\section{Pulse-width and area scaling of gate-oxide breakdown voltage}

\subsection*{Premises and conventions}

All gates have silicon dioxide of thickness 1.5 nm. Each gate receives one rectangular pulse of voltage magnitude $V$ and width $t$, uniform over its area $A$. Breakdown starts at weak spots that fail independently and are spread with uniform statistics over the area. At constant $V$, the breakdown time of a reference gate of area $A_r$ follows a Weibull distribution with slope $\beta$ and characteristic life $\tau(V)\propto V^{-n}$. Both $\beta$ and $n$ are taken as constant for widths from 1 ns to 1000 ns.

Let $F$ be the fraction of gates broken down by the end of the pulse, and let
\begin{equation}
H=-\ln(1-F).
\end{equation}
The voltage $V_r$ produces the chosen fraction $F$ in gates of area $A_r$ at width $t_r$. The slope of $\ln H$ against $\ln V$ at fixed width and area is called $b$; it is the Weibull slope of breakdown voltage.

The numerical model has $A_r=1\ \mu\mathrm{m}^2$, $t_r=1000$ ns and $F=1\,\%$. Its assumed parameters are $n=40$, $b=48$ and $V_r=4.5$ V.

\subsection*{Wrong attempt}

\textbf{The derivation in this subsection is wrong.} The voltage slope $b$ is read from a plot of pulse tests at fixed width and inserted as the Weibull slope:
\begin{equation}
F=1-\exp\left[-\frac{A}{A_r}\left(\frac{t}{\tau(V)}\right)^{b}\right].
\label{eq:faulty}
\end{equation}
At fixed $F$ the exponent equals its reference value, so that
\begin{equation}
\frac{A}{A_r}\left(\frac{t}{t_r}\right)^{b}\left(\frac{V}{V_r}\right)^{nb}=1 .
\end{equation}
Solving for the voltage gives the wrong answer
\begin{equation}
V_{\mathrm{wrong}}=V_r\left(\frac{t}{t_r}\right)^{-1/n}\left(\frac{A}{A_r}\right)^{-1/(nb)} .
\label{eq:wrong}
\end{equation}

\subsection*{Symptom}

Join two reference gates in parallel and apply a pulse of width $t_r$. The voltage plot of slope $b$ gives each gate the value $H(V/V_r)^b$, where $H$ belongs to the chosen fraction $F$. Independent survival probabilities multiply, so the pair has $2H(V/V_r)^b$. Equation~\eqref{eq:wrong} with $A=2A_r$ sets $V/V_r=2^{-1/(nb)}$, and the pair then has
\begin{equation}
2H\left(2^{-1/(nb)}\right)^b=2^{\,1-1/n}H .
\end{equation}
This differs from the required $H$. The failure fraction of the pair is 1.96 \%, although the voltage was calculated for 1 \%.

\subsection*{Faulty line}

The fault is the exponent $b$ in Eq.~\eqref{eq:faulty}. The quantity raised to that power is a ratio of times, so its exponent must be the slope $\beta$ of breakdown time. The line also contradicts its own input: since $\tau\propto V^{-n}$, it yields a voltage slope $nb=1920$, whereas the slope inserted was 48.

\subsection*{Mended derivation}

For disjoint parts of a gate, survival probabilities multiply and the values of $-\ln(1-F)$ add. With uniform statistics, $-\ln(1-F)$ is therefore proportional to area:
\begin{equation}
-\ln(1-F)=\frac{A}{A_r}\left(\frac{t}{\tau(V)}\right)^{\beta}.
\label{eq:mended}
\end{equation}
At fixed $t$ and $A$ the right-hand side varies as $V^{n\beta}$. The two Weibull slopes are thus related by
\begin{equation}
b=n\beta ,
\end{equation}
which gives $\beta=1.20$ in the model. At fixed $F$, dividing Eq.~\eqref{eq:mended} by its reference form gives
\begin{equation}
\frac{A}{A_r}\left(\frac{t}{t_r}\right)^{\beta}\left(\frac{V}{V_r}\right)^{n\beta}=1,
\end{equation}
and hence
\begin{equation}
\boxed{V=V_r\left(\frac{t}{t_r}\right)^{-1/n}\left(\frac{A}{A_r}\right)^{-1/(n\beta)}}
\label{eq:result}
\end{equation}
In terms of the voltage slope, the area exponent is $-1/b$. The wrong attempt divides by $n$ a second time.

\subsection*{Size of the error}

Dividing Eq.~\eqref{eq:wrong} by Eq.~\eqref{eq:result} and using $b=n\beta$ gives
\begin{equation}
\frac{V_{\mathrm{wrong}}}{V}=\left(\frac{A}{A_r}\right)^{(1-1/n)/b}.
\end{equation}
The width cancels, and at $A=A_r$ the ratio is 1, so comparing the voltages for the chosen fraction $F$ at different widths on reference gates does not reveal the slip. For $n>1$ and $A>A_r$, the wrong formula overestimates the breakdown voltage.

At each pulse width the two voltages coincide at $A=A_r$ and separate as the area grows: $V$ falls clearly, while $V_{\mathrm{wrong}}$ stays almost level. The curves show both voltages against gate area for widths of 1 ns and 1000 ns, with $n=40$, $b=48$, $V_r=4.5$ V and $F=1\,\%$ held fixed.

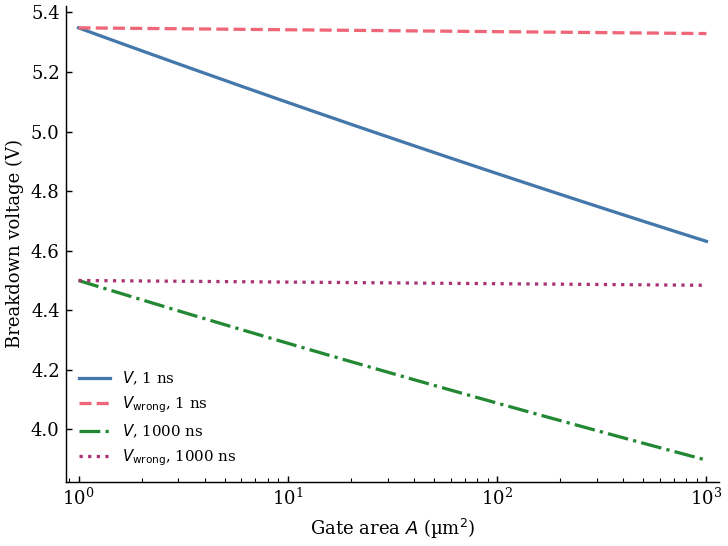

For a gate of area 1000 $\mu\mathrm{m}^2$, the model gives:

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (ns) & $V$ (V) & $V_{\mathrm{wrong}}$ (V) & Excess (V)\\
\hline
1 & 4.63 & 5.33 & 0.698\\
1000 & 3.90 & 4.48 & 0.587\\
\hline
\end{tabular}
\end{center}

The overestimate is 15.1 \% at both widths. Its effect on the failure fraction follows by inserting $V_{\mathrm{wrong}}$ into Eq.~\eqref{eq:mended}:
\begin{equation}
F_{\mathrm{actual}}=1-(1-F)^{(A/A_r)^{1-1/n}} .
\end{equation}
At the voltage calculated for 1 \% failures, the model gives 99.98 \% failures.